# Kane energy and effective masses from two plane waves

A periodic potential with Fourier component $V_G$ opens a gap where an electron with wavevector $\mathbf G/2$ is Bragg-reflected to $-\mathbf G/2$. Two plane waves give the gap, the Kane energy and both band-edge masses along $\mathbf G$:

$$E_g=2|V_G|,\qquad E_P=\frac{\hbar^2G^2}{2m_0},\qquad \frac{m_0}{m_\pm}=1\pm\frac{E_P}{E_g}.$$

The plus sign belongs to the upper band edge and the minus sign to the lower one. The result is derived twice below, first from standing waves and a momentum matrix element, then from a dispersion relation that uses neither. It is then applied to the gap at the L point of a model fcc wiring metal and to a surface state in that gap.

## Model and conventions

The $z$ axis points along $\mathbf G$, and $m_0$ is the free-electron mass. The average potential is the zero of energy. With the origin at an inversion centre, the local pseudopotential is

$$U(z)=V\left(e^{iGz}+e^{-iGz}\right),\qquad V>0.$$

For negative $V$, a shift of the origin by $\pi/G$ restores this form, so $V=|V_G|$ throughout. Spin-orbit coupling is left out.

The wavevector is $k=G/2+q$ along $z$, so $q$ is measured from the zone face. Three abbreviations are used:

- $E_F=\hbar^2G^2/8m_0$ is the free-electron energy at the zone face.
- $t=\hbar^2q^2/2m_0$ is the free-electron energy belonging to $q$.
- $\varepsilon=E-E_F$ is the energy measured from the middle of the gap.

The effective mass along $z$ is defined by the curvature at the edge,

$$\frac{m_0}{m_\pm}=\frac{m_0}{\hbar^2}\left.\frac{d^2E_\pm}{dq^2}\right|_{q=0},$$

so a band that bends downward has a negative mass. The Kane energy is defined by the momentum matrix element $p_{sc}$ between the two edge states, $E_P=2|p_{sc}|^2/m_0$. It belongs to this pair of states at this zone face. A Kane energy at the zone centre is built from a different matrix element.

## First derivation: standing waves and k·p perturbation theory

**Step 1: the edge states.** At $q=0$ the plane waves $e^{iGz/2}$ and $e^{-iGz/2}$ have the same kinetic energy $E_F$. Their even and odd combinations, normalised over one period $d=2\pi/G$, are

$$c(z)=\sqrt{2/d}\,\cos\frac{Gz}{2},\qquad s(z)=\sqrt{2/d}\,\sin\frac{Gz}{2}.$$

The potential does not mix them, because $U$ is even and the product $cs$ is odd. Its diagonal elements follow from $2\cos^2(Gz/2)=1+\cos Gz$:

$$\langle c|U|c\rangle=V\,\frac{2}{d}\int_0^d(1+\cos Gz)\cos Gz\,dz=V.$$

For $s$ the sign of the cosine in the bracket is reversed, and the element is $-V$. The even state therefore lies at $E_F+V$ and the odd state at $E_F-V$. Their separation is the gap $E_g$, so $V=E_g/2$. With an ion at the origin and $V>0$, the upper edge is s-like and the lower edge is p-like in the sense of this parity.

**Step 2: the momentum matrix element.** With $p=-i\hbar\,d/dz$,

$$p_{sc}=\langle s|p|c\rangle=\frac{2}{d}\,\frac{i\hbar G}{2}\int_0^d\sin^2\frac{Gz}{2}\,dz=\frac{i\hbar G}{2}.$$

The diagonal elements of $p$ vanish by parity. The definition of the Kane energy gives

$$E_P=\frac{2}{m_0}\left(\frac{\hbar G}{2}\right)^2=\frac{\hbar^2G^2}{2m_0}=4E_F.$$

The strength $V$ of the potential has dropped out. It fixes the energies of the standing waves, while their shape is fixed by $G$.

**Step 3: moving away from the face.** Write the wavefunction as $e^{iqz}$ times a combination of $c$ and $s$. The Hamiltonian $H$ that acts on this combination becomes

$$e^{-iqz}He^{iqz}=H+\frac{\hbar q}{m_0}p+\frac{\hbar^2q^2}{2m_0}.$$

The last term shifts both states by $t$. The middle term couples them with an element of size $P|q|$, where

$$P=\frac{\hbar|p_{sc}|}{m_0}=\frac{\hbar^2G}{2m_0}.$$

**Step 4: second-order perturbation theory.** The two states repel each other. The upper one rises by $P^2q^2/E_g$ and the lower one falls by the same amount:

$$E_\pm=E_F\pm\frac{E_g}{2}+\frac{\hbar^2q^2}{2m_0}\pm\frac{P^2q^2}{E_g}+O(q^4).$$

Because

$$P^2q^2=\frac{\hbar^2G^2}{2m_0}\,\frac{\hbar^2q^2}{2m_0}=E_P\,t,$$

the terms in $q^2$ combine to $t(1\pm E_P/E_g)$. The curvature definition then gives

$$\frac{m_0}{m_\pm}=1\pm\frac{E_P}{E_g}.$$

For $E_g<E_P$ the lower edge has a negative mass, so it is a band maximum along $\mathbf G$.

## Second derivation: the dispersion relation, differentiated implicitly

This route uses neither standing waves nor matrix elements of $p$, and it makes no expansion in the coupling.

**Step 1: the secular equation.** Insert

$$\psi=A\,e^{i(q+G/2)z}+B\,e^{i(q-G/2)z}$$

into the Schrödinger equation and keep the components along these two waves. Their kinetic energies are

$$\frac{\hbar^2(q\pm G/2)^2}{2m_0}=E_F+t\pm\frac{\hbar^2Gq}{2m_0}.$$

The potential links the amplitudes $A$ and $B$ with strength $V$. A nonzero solution requires

$$\left(t-\varepsilon+\frac{\hbar^2Gq}{2m_0}\right)\left(t-\varepsilon-\frac{\hbar^2Gq}{2m_0}\right)-V^2=0.$$

**Step 2: remove the wavevector.** The square of the linear term is proportional to $t$:

$$\left(\frac{\hbar^2Gq}{2m_0}\right)^2=W\,t,\qquad W=\frac{\hbar^2G^2}{2m_0}.$$

The dispersion relation is therefore an algebraic relation between two energies,

$$(\varepsilon-t)^2=V^2+W\,t.$$

At $t=0$ it gives $\varepsilon=\pm V$. The separation of these edges is the gap $E_g$, so $V=E_g/2$.

**Step 3: differentiate.** Along a band $\varepsilon$ is a function of $t$. Differentiating both sides with respect to $t$ gives

$$2(\varepsilon-t)\left(\frac{d\varepsilon}{dt}-1\right)=W
\quad\Longrightarrow\quad
\frac{d\varepsilon}{dt}=1+\frac{W}{2(\varepsilon-t)}.$$

Since $t=\hbar^2q^2/2m_0$, the curvature at $q=0$ is $d^2E/dq^2=(\hbar^2/m_0)\,d\varepsilon/dt$. The mass ratio is thus the slope $d\varepsilon/dt$ at $t=0$:

$$\frac{m_0}{m_\pm}=1\pm\frac{W}{E_g}.$$

**Step 4: identify the Kane energy.** Any two-band Kane Hamiltonian with gap $E_g$, coupling $Pq$ and a common free-electron term $t$ obeys

$$(\varepsilon-t)^2=\left(\frac{E_g}{2}\right)^2+P^2q^2=\left(\frac{E_g}{2}\right)^2+E_P\,t,\qquad E_P=\frac{2m_0P^2}{\hbar^2}.$$

Comparison with the dispersion relation above gives $E_P=W=\hbar^2G^2/2m_0$. Both routes agree on the gap, the Kane energy and the masses.

## What each route assumes

**Shared premises.** Both routes keep two plane waves and one Fourier component of a local potential. Both need $V\neq0$, because the edges are otherwise degenerate.

**First route.** It needs edge states of definite parity and a velocity operator equal to $p/m_0$. The latter holds because $U$ is local and commutes with $z$. The perturbation series is the expansion of $\sqrt{(E_g/2)^2+P^2q^2}$ in powers of $q$, which converges for $P|q|<E_g/2$, that is for

$$|q|<q_1,\qquad q_1=\frac{E_g}{2P}=\frac{G\,E_g}{2E_P}.$$

**Second route.** It needs plane waves as eigenfunctions of the kinetic energy and a coupling $V$ that does not depend on $q$. The dispersion relation holds for every $q$ within the two-wave model, and $q$ may be complex.

**Where the difference matters.** Suppose the pseudopotential is nonlocal in such a way that the coupling becomes $V+\beta t$, with a number $\beta$ and unchanged diagonal terms. Differentiation at $t=0$ now gives

$$\frac{m_0}{m_\pm}=1\pm\left(\frac{E_P}{E_g}+\beta\right).$$

A two-band fit to the masses would return $E_P+\beta E_g$, whereas the matrix element of $p$ still gives $E_P$. For a nonlocal pseudopotential the first route must therefore include the $q$ dependence of the potential as well as the term in $p$.

## Numbers for a model wiring metal

Take an fcc metal line with an assumed lattice parameter $a=$ 3.6 Å and an assumed gap at L of 5 eV. The L point is half of the reciprocal-lattice vector $(2\pi/a)(1,1,1)$, so

$$G=\frac{2\pi\sqrt3}{a},\qquad E_P=\frac{6\pi^2\hbar^2}{m_0a^2}.$$

This gives $G=$ 30.2 nm⁻¹ and $E_P=$ 34.8 eV. The masses along $\mathbf G$ are $m_+=$ 0.126 $m_0$ and $m_-=$ −0.168 $m_0$.

The next table varies the gap of the same model metal. All three gaps are assumed values.

| $E_g$ (eV) | $E_P$ (eV) | $m_+/m_0$ | $m_-/m_0$ |
|---|---|---|---|
| 2.00 | 34.8 | 0.0543 | −0.0609 |
| 5.00 | 34.8 | 0.126 | −0.168 |
| 8.00 | 34.8 | 0.187 | −0.298 |

The Kane energy stays fixed while the masses follow the gap. Between crystals, $E_P$ changes through $G$. For a zone face with $|\mathbf G|=4\pi/a$ in a model crystal with an assumed lattice parameter of 5.6 Å, it is 19.2 eV.

For a given type of zone face $E_P\propto a^{-2}$, so uniform thermal expansion with linear coefficient $\alpha_L$ gives

$$\frac{1}{E_P}\frac{dE_P}{dT}=-2\alpha_L.$$

The compiled coefficient for copper is 16.5 ppm/K at 293 K (Kaye and Laby Online, NPL). The two-wave Kane energy of copper thus falls by 33.0 ppm per kelvin at that temperature. This relative rate does not require the lattice parameter.

**How far the parabola reaches.** The scale $q_1$ is 2.17 nm⁻¹ for the model metal with the gap of 5 eV. At $|q|=q_1$ the repulsion moves each level by $(\sqrt2-1)E_g/2$. The parabolic term gives $E_g/4$, which is larger by a factor of 1.21.

## Reading the parameters from two masses

Suppose that other bands add $r_+$ and $r_-$ to the two reciprocal masses:

$$\frac{m_0}{m_\pm}=1+r_\pm\pm\frac{E_P}{E_g}.$$

The difference and the sum separate the information:

$$\frac{E_g}{2}\left(\frac{m_0}{m_+}-\frac{m_0}{m_-}\right)=E_P+\frac{E_g}{2}(r_+-r_-),$$

$$\frac{m_0}{m_+}+\frac{m_0}{m_-}-2=r_++r_-.$$

As an exercise, let the readings be $m_+=$ 0.13 $m_0$ and $m_-=-$0.17 $m_0$ at a gap of 5 eV. The difference gives an apparent Kane energy of 33.9 eV. The sum gives $r_++r_-=$ −0.190. In the two-wave model this last number is zero, so a nonzero value shows that the readings contain something outside the model. A contribution common to both bands cancels from the apparent Kane energy.

## The two masses of a Shockley state

Let the metal fill $z<0$ and end at a surface normal to $\mathbf G$, here the surface with normal $(1,1,1)$. Let the surface barrier depend on $z$ alone, and suppose that it binds a state whose energy lies in the gap. Such a gap state is called a Shockley state here.

**In-plane mass.** A wavevector $\mathbf k_\parallel$ along the surface adds $\hbar^2k_\parallel^2/2m_0$ to the kinetic energy of both plane waves. Neither the potential nor the barrier depends on the in-plane coordinates, so the wavefunction is a product and

$$E(\mathbf k_\parallel)=E(0)+\frac{\hbar^2k_\parallel^2}{2m_0}.$$

The in-plane mass of the surface state is $m_0$ in this model. The Kane energy does not enter, because $p_{sc}$ points along $\mathbf G$.

**Decay into the metal.** Here the mass along $\mathbf G$ matters. Solving the relation of the second derivation for $t$ gives two roots,

$$t=\varepsilon+\frac{E_P}{2}\mp\sqrt{\frac{E_P^2}{4}+E_P\,\varepsilon+V^2}.$$

Their product is $\varepsilon^2-V^2$, which is negative inside the gap. One root is therefore negative. It gives $q=\pm i\kappa$ and an amplitude that decays as $e^{\kappa z}$ into the metal, with

$$\kappa=\frac{\sqrt{-2m_0t}}{\hbar}.$$

Close to the lower edge, at a small energy $\delta$ above it, the slope $dt/d\varepsilon=m_-/m_0$ gives

$$\kappa\approx\frac{\sqrt{2|m_-|\,\delta}}{\hbar}.$$

The edge mass thus controls how deep the state reaches. For an assumed $\delta=$ 0.5 eV, the full relation gives a decay length $1/\kappa$ of 0.723 nm, and the edge formula gives 0.674 nm.

**The shortest decay length.** For the negative root, $dt/d\varepsilon=0$ requires the square root to equal $E_P/2$. This happens at $\varepsilon=-V^2/E_P$, where $t$ has the same value. Hence, for $E_g<E_P$,

$$\kappa_{\max}=\frac{G\,V}{E_P}=\frac{G\,E_g}{2E_P}=q_1.$$

The scale that limits the perturbation series also sets the fastest decay. At $q=\pm iq_1$ the root $\sqrt{(E_g/2)^2+P^2q^2}$ vanishes, and the two bands meet at a complex wavevector. For the model metal the shortest decay length is 0.461 nm.

The decay constant $\kappa$ is plotted against the energy $\delta$ above the lower edge, for the model metal with $a=$ 3.6 Å and a gap of 5 eV. The full relation falls to zero at both edges and reaches $q_1$ at $\delta=$ 2.32 eV, slightly below mid-gap. The lower-edge formula follows it only near $\delta=0$ and then keeps rising, so it overestimates the decay constant across the gap.

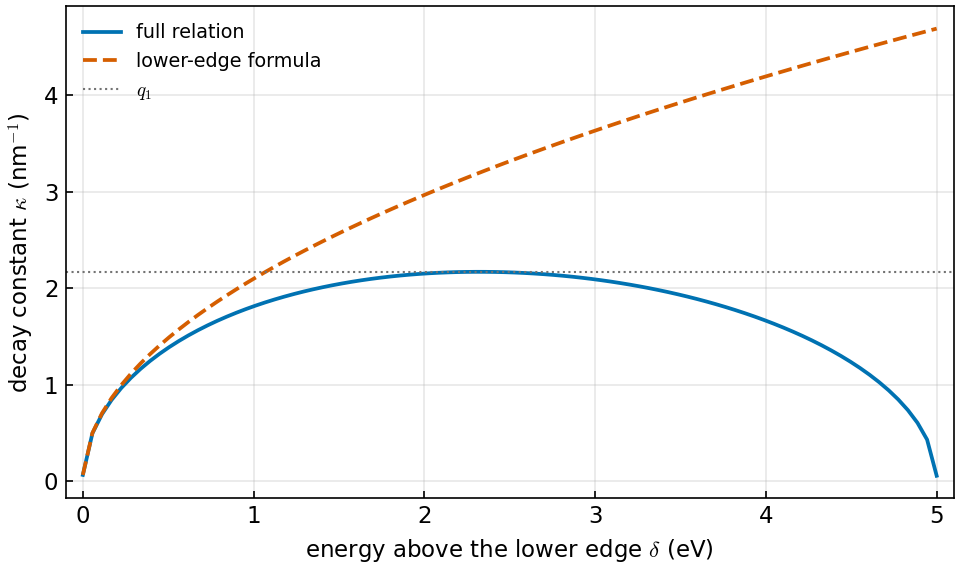

## The spurious root

The other root is positive inside the gap and describes a propagating wave at an energy where the gap should forbid one. At the lower and upper edges it equals $E_P-E_g$ and $E_P+E_g$. Since $t/E_P=(q/G)^2$, its wavevector runs across the gap from

$$|q|=G\sqrt{1-E_g/E_P}\quad\text{to}\quad |q|=G\sqrt{1+E_g/E_P}.$$

At mid-gap the model metal has $|q|=$ 1.003 $G$.

The origin of this wave is a missing partner. At $q=G$ the two basis waves have wavevectors $3G/2$ and $G/2$. The wave at $G/2$ should be reflected to $-G/2$, but that wave is absent from the basis.

Adding the next two plane waves tests both the masses and this explanation. With $x=q/G$ and $v=V/E_P$, the four-wave Hamiltonian in units of $E_P$ is

$$\begin{pmatrix}(x+3/2)^2&v&0&0\\ v&(x+1/2)^2&v&0\\ 0&v&(x-1/2)^2&v\\ 0&0&v&(x-3/2)^2\end{pmatrix}.$$

The same $V$ is used as before. Numerical diagonalisation for the model metal gives:

| Quantity | Two waves | Four waves |
|---|---|---|
| Gap at $q=0$ (eV) | 5 | 4.99 |
| $m_0/m_+$ | 7.96 | 8.01 |
| $m_0/m_-$ | −5.96 | −6.01 |

At $q=G$ the two lowest four-wave levels lie on either side of mid-gap and are split by 5.00 eV, so the missing gap has been restored there. At $q/G=2$ the wave at $G/2$ is again without its partner, and a level reappears inside the gap. The larger basis has moved the spurious solution outward from the neighbourhood of the first of these two wavevectors to that of the second.